# Line shape of second-order recombinative desorption

**Result.** Adatoms leave a surface in pairs at the rate $-d\theta/dt=k_2(T)\,\theta^2$ while the temperature rises linearly. If the activation energy $E$ is constant and $E/kT_p\to\infty$, the desorption peak at $T_p$ occurs at half the initial coverage, and its shape is

$$\frac{r(T)}{r(T_p)}=\operatorname{sech}^2\!\left[\frac{E\,(T-T_p)}{2kT_p^2}\right],\qquad r(T_p)=\frac{\theta_0\,\beta E}{4kT_p^2}.$$

This line is symmetric about $T_p$. Problems 1 to 4 prove it, Problem 5 finds the first correction, and Problem 6 applies it to a model of H$_2$ leaving Ni(100).

**Premises and conventions.**

- $\theta$ is the number of adatoms per surface site, and $r=-d\theta/dt$ counts atoms. The rate of molecules per site is $r/2$.
- $k_2=\nu e^{-E/kT}$, with $\nu$ and $E$ independent of $T$ and $\theta$. No molecule returns to the surface.
- The ramp is $T=\beta t$ with $\beta>0$, and $\theta_0>0$ is the coverage at its start.
- $x=E/kT$, $x_p=E/kT_p$ and $\varepsilon=1/x_p$. "Leading order" means the limit $\varepsilon\to0$ at a fixed value of the scaled temperature $y=E(T-T_p)/(kT_p^2)$.

## Problem 1. Coverage during the ramp

Show that

$$\theta=\frac{\theta_0}{1+\theta_0G},\qquad G(T)=\frac{kT^2}{\beta E}\,k_2(T)\,q(x),\qquad q(x)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/x)^2},$$

and that $q$ increases with $x$ and obeys

$$1-\frac2x<q(x)<1-\frac2x+\frac6{x^2},\qquad 0<q(x)<1.$$

**Solution.** Since $dt=dT/\beta$, the rate law reads $d(1/\theta)/dT=k_2/\beta$. Integration from the start of the ramp gives

$$\frac1\theta=\frac1{\theta_0}+G(T),\qquad G(T)=\frac1\beta\int_0^T k_2(T')\,dT',$$

which is the stated form of $\theta$. In the integral put $E/kT'=x+s$, so that $dT'=-(E/k)\,ds/(x+s)^2$:

$$G=\frac{\nu E}{\beta k}\int_0^\infty\frac{e^{-x-s}}{(x+s)^2}\,ds=\frac{\nu E}{\beta k}\,\frac{e^{-x}}{x^2}\,q(x).$$

With $E/(kx^2)=kT^2/E$ this is the stated $G$.

For $s>0$ the factor $(1+s/x)^{-2}$ lies between 0 and 1 and increases with $x$. Hence $q$ does the same. For $a>0$, Taylor's theorem with remainder gives $1-2a<(1+a)^{-2}<1-2a+3a^2$. Setting $a=s/x$ and using $\int_0^\infty s\,e^{-s}ds=1$ and $\int_0^\infty s^2e^{-s}ds=2$ yields the two bounds.

**Start at a finite temperature.** If the ramp begins at $T_s$ with coverage $\theta_s$, then $1/\theta=1/\theta_s+G(T)-G(T_s)$. The formula for $\theta(T)$ therefore holds for $T\ge T_s$ with $1/\theta_0=1/\theta_s-G(T_s)$, provided $\theta_sG(T_s)<1$. The ramp covers the part $T\ge T_s$ of the curve, which contains the peak at $T_p$ of Problem 2 if $T_s<T_p$.

## Problem 2. Coverage at the peak

Show that the rate has one maximum, and that there

$$k_2(T_p)\,\theta_p=\frac{\beta E}{2kT_p^2},\qquad \frac{\theta_p}{\theta_0}=1-\frac{q(x_p)}2,\qquad \frac12<\frac{\theta_p}{\theta_0}<\frac12+\frac{kT_p}{E}.$$

**Solution.** From $r=k_2\theta^2$ and $d\theta/dT=-k_2\theta^2/\beta$,

$$\frac{d\ln r}{dT}=\frac{E}{kT^2}-\frac{2k_2\theta}{\beta}=\frac{E}{kT^2}(1-h),\qquad h=\frac{2kT^2}{\beta E}\,k_2\theta .$$

Define the dimensionless number $A=\theta_0\nu E/(\beta k)$. Problem 1 gives $\theta_0G=A\,q\,e^{-x}/x^2$, and therefore

$$h=\frac{2\,\theta_0G}{q\,(1+\theta_0G)}=\frac{2A}{x^2e^x+A\,q(x)} .$$

The rate rises where $h<1$, which is the condition

$$\frac{x^2e^x}{2-q(x)}>A .$$

Because $q$ increases with $x$ and stays below 1, the left side increases from 0 to infinity as $x$ goes from 0 to infinity. It equals $A$ at one value $x_p$. At lower temperature $x>x_p$ and the rate rises; at higher temperature it falls. So there is one maximum.

At the maximum $h=1$, which is the first claim. Problem 1 then gives $\theta_pG(T_p)=q(x_p)/2$. Multiplying $1/\theta_p=1/\theta_0+G(T_p)$ by $\theta_p$ leads to

$$1=\frac{\theta_p}{\theta_0}+\frac{q(x_p)}2 .$$

The bounds $1-2/x_p<q(x_p)<1$ turn this into the stated interval. As $kT_p/E\to0$, the interval closes on one half.

## Problem 3. Position of the peak

Let $W$ be the principal branch of the Lambert function, defined by $We^W=z$ for $z>0$. Show that to leading order

$$T_p\simeq T_L=\frac{E}{k\,x_L},\qquad x_L=2\,W\!\left(\tfrac12\sqrt A\right),$$

that $0<(T_L-T_p)/T_L<2/x_p^2$, and that $T_p$ falls as $\theta_0$ grows.

**Solution.** Problem 2 gives the peak equation $x_p^2e^{x_p}=A\,[2-q(x_p)]$. With $q=1$ it becomes $x_L^2e^{x_L}=A$. The square root, halved, is $(x_L/2)e^{x_L/2}=\sqrt A/2$, and this is solved by the Lambert function.

For the error, take logarithms of both equations and subtract:

$$(x_p-x_L)+2\ln\frac{x_p}{x_L}=\ln[2-q(x_p)] .$$

The right side lies between 0 and $\ln(1+2/x_p)<2/x_p$. Both terms on the left have the sign of $x_p-x_L$, so $0<x_p-x_L<2/x_p$. Since $(T_L-T_p)/T_L=(x_p-x_L)/x_p$, the bound follows.

Finally, $A$ is proportional to $\theta_0$, and $x^2e^x/(2-q)$ increases with $x$. A larger $\theta_0$ therefore gives a larger $x_p$ and a lower $T_p$.

## Problem 4. The line shape

Show that for every finite $\varepsilon$, at temperatures with $1+\varepsilon y>0$,

$$\frac{r}{r_p}=\frac{4e^{w}}{\left[\,2-q(x_p)+(1+\varepsilon y)^2e^{w}q(x)\right]^2},\qquad w=\frac{y}{1+\varepsilon y},\quad x=\frac{x_p}{1+\varepsilon y},$$

and deduce the $\operatorname{sech}^2$ line and its height.

**Solution.** The definition of $y$ gives $T=T_p(1+\varepsilon y)$, hence the stated $x$. Then

$$x_p-x=x_p\,\frac{\varepsilon y}{1+\varepsilon y}=w,\qquad \frac{k_2(T)}{k_2(T_p)}=e^{w}.$$

From Problem 2, $\theta_0/\theta_p=2/(2-q_p)$ with $q_p=q(x_p)$, so $\theta_0G(T_p)=q_p/(2-q_p)$. The form of $G$ in Problem 1 gives

$$\theta_0G(T)=\theta_0G(T_p)\,(1+\varepsilon y)^2e^{w}\,\frac{q(x)}{q_p}=\frac{(1+\varepsilon y)^2e^{w}q(x)}{2-q_p}.$$

Consequently

$$\frac{\theta}{\theta_p}=\frac{1+\theta_0G(T_p)}{1+\theta_0G(T)}=\frac{2}{2-q_p+(1+\varepsilon y)^2e^{w}q(x)} .$$

Squaring this and multiplying by $e^w$ proves the formula.

Now let $\varepsilon\to0$ at fixed $y$. Then $w\to y$, and both values of $q$ tend to 1 by the bounds of Problem 1. The limit is

$$\frac{r}{r_p}\to\frac{4e^y}{(1+e^y)^2}=\operatorname{sech}^2\frac y2,\qquad \frac{\theta}{\theta_0}\to\frac1{1+e^y}=\frac12\left(1-\tanh\frac y2\right).$$

Replacing $y$ by $-y$ leaves the rate unchanged, which is the symmetry. The height follows from the peak condition:

$$r_p=k_2(T_p)\theta_p^2=\frac{\beta E}{2kT_p^2}\,\theta_p\simeq\frac{\theta_0\beta E}{4kT_p^2}.$$

The area confirms the factor. Since $dt=(kT_p^2/\beta E)\,dy$ and $\int_{-\infty}^{\infty}\operatorname{sech}^2(y/2)\,dy=4$, the leading form integrates over time to $\theta_0$.

The limit $\varepsilon\to0$ at fixed $y$, which turns the finite-$\varepsilon$ line into $\operatorname{sech}^2(y/2)$, is illustrated by plotting $r/r_p$ for $E/kT_p=$ 10 and 30 together with the limit. The finite-$\varepsilon$ lines depart from it most on the low-temperature side, where they lie below it. The departure there is smaller for the larger $E/kT_p$, and the line is closer to symmetric.

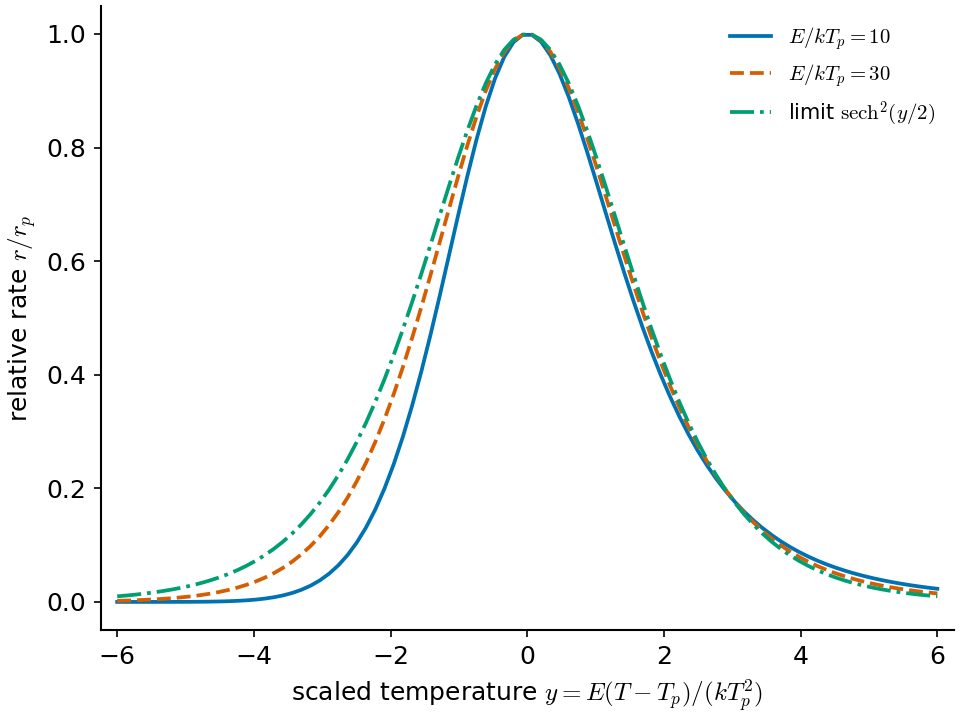

## Problem 5. Width and first asymmetry

Let $a=2\ln(1+\sqrt2)$. Show that the full width at half maximum is

$$\Delta T=2a\,\frac{kT_p^2}{E}\left[1-\frac{2kT_p}{E}+O(\varepsilon^2)\right],$$

and that, to first order in $\varepsilon$, the midpoint between the half-maximum points lies at $y=\varepsilon\,(a^2-2\sqrt2\,a+4)$, above the peak.

**Solution.** The leading line equals one half where $\cosh^2(y/2)=2$, that is at $y=\pm a$. There $\tanh(a/2)=1/\sqrt2$.

For the next order use $w=y-\varepsilon y^2+O(\varepsilon^2)$. Both $q$ values equal $1-2\varepsilon+O(\varepsilon^2)$. The bracket in Problem 4 becomes

$$1+e^y+\varepsilon\left[2+e^y(2y-y^2-2)\right]+O(\varepsilon^2).$$

Write $\tau=\tanh(y/2)$, so that $e^y/(1+e^y)=(1+\tau)/2$ and $1/(1+e^y)=(1-\tau)/2$. Taking the logarithm of the line gives

$$\ln\frac r{r_p}=\ln\operatorname{sech}^2\frac y2+\varepsilon\,c(y)+O(\varepsilon^2),$$

$$c=-y^2-2(1-\tau)-(1+\tau)(2y-y^2-2)=\tau y^2-2y\tau-2y+4\tau .$$

The term $-2y\tau$ is even in $y$ and changes the width. The other terms are odd and break the symmetry.

Let the half-maximum points be $y_\pm=\pm a+\varepsilon d_\pm$. The slope of $\ln\operatorname{sech}^2(y/2)$ is $-\tau$, so the condition at first order is $-\tau(\pm a)\,d_\pm+c(\pm a)=0$, or $d_\pm=\pm\sqrt2\,c(\pm a)$. Therefore

$$d_+-d_-=\sqrt2\,[c(a)+c(-a)]=-4a,$$

$$\frac{d_++d_-}2=\frac{c(a)-c(-a)}{\sqrt2}=a^2-2\sqrt2\,a+4 .$$

The width in $y$ is $2a-4a\varepsilon$, and the factor $kT_p^2/E$ converts it to temperature. The quadratic $a^2-2\sqrt2\,a+4=(a-\sqrt2)^2+2$ is positive, so the midpoint lies above $T_p$.

## Problem 6. A model of H$_2$ from Ni(100)

Hydrogen adatoms on a model Ni(100) surface recombine and leave as H$_2$ under the premises above. The assumed parameters are $E=$ 1.0 eV and $\nu=$ 10¹³ s$^{-1}$. The ramp has $\beta=$ 5 K/s and starts at 150 K with coverage 0.5. Find the peak temperature, the coverage and rate at the peak, and the width. Compare the line with $\operatorname{sech}^2$, and recover $E$ from the width.

**Solution.** The model's peak lies at $T_p=$ 383.9 K, where the coverage is 0.530 of its initial value. The width is 42.1 K. These values follow in four steps.

**Start of the ramp.** At the starting temperature $\theta_sG(T_s)=$ 4.8 × 10⁻²². This is the relative difference between $1/\theta_s$ and $1/\theta_0$, and $\theta_0=\theta_s$ is used below.

**Peak.** The parameters give $A=$ 1.16 × 10¹⁶. The Lambert formula yields $T_L=$ 384.6 K, and the full peak equation of Problem 2 yields the $T_p$ above, with $E/kT_p=$ 30.2. The peak coverage is $\theta_p=$ 0.265. The peak rate is 0.0522 s$^{-1}$ in atoms per site, or 0.0261 s$^{-1}$ in molecules per site. The leading-order height is 0.0492 s$^{-1}$ in atoms per site.

**Line.** The formula of Problem 4 at finite $\varepsilon$ and its limit compare as follows.

| $y$ | $T$ (K) | $r/r_p$, finite $\varepsilon$ | $\operatorname{sech}^2(y/2)$ |
|---|---|---|---|
| $-2$ | 358 | 0.351 | 0.420 |
| $-1$ | 371 | 0.754 | 0.786 |
| $0$ | 384 | 1 | 1 |
| $1$ | 397 | 0.771 | 0.786 |
| $2$ | 409 | 0.407 | 0.420 |

**Width and energy.** The leading width $2akT_p^2/E$ is 44.8 K. The first correction of Problem 5 changes it to 41.8 K, which is closer to the model's width of 42.1 K.

Conversely, let $T_p$ and $\Delta T$ be known and $E$ unknown. The leading formula gives

$$E\simeq\frac{2a\,kT_p^2}{\Delta T},$$

here 1.06 eV. With the correction, $\Delta T/T_p=2a\varepsilon(1-2\varepsilon)$, whose root that vanishes with $\Delta T$ is

$$\varepsilon=\frac14\left[1-\sqrt{1-\frac{4\,\Delta T}{a\,T_p}}\,\right],\qquad E=\frac{kT_p}{\varepsilon}.$$

This gives 0.992 eV, closer to the assumed 1.0 eV.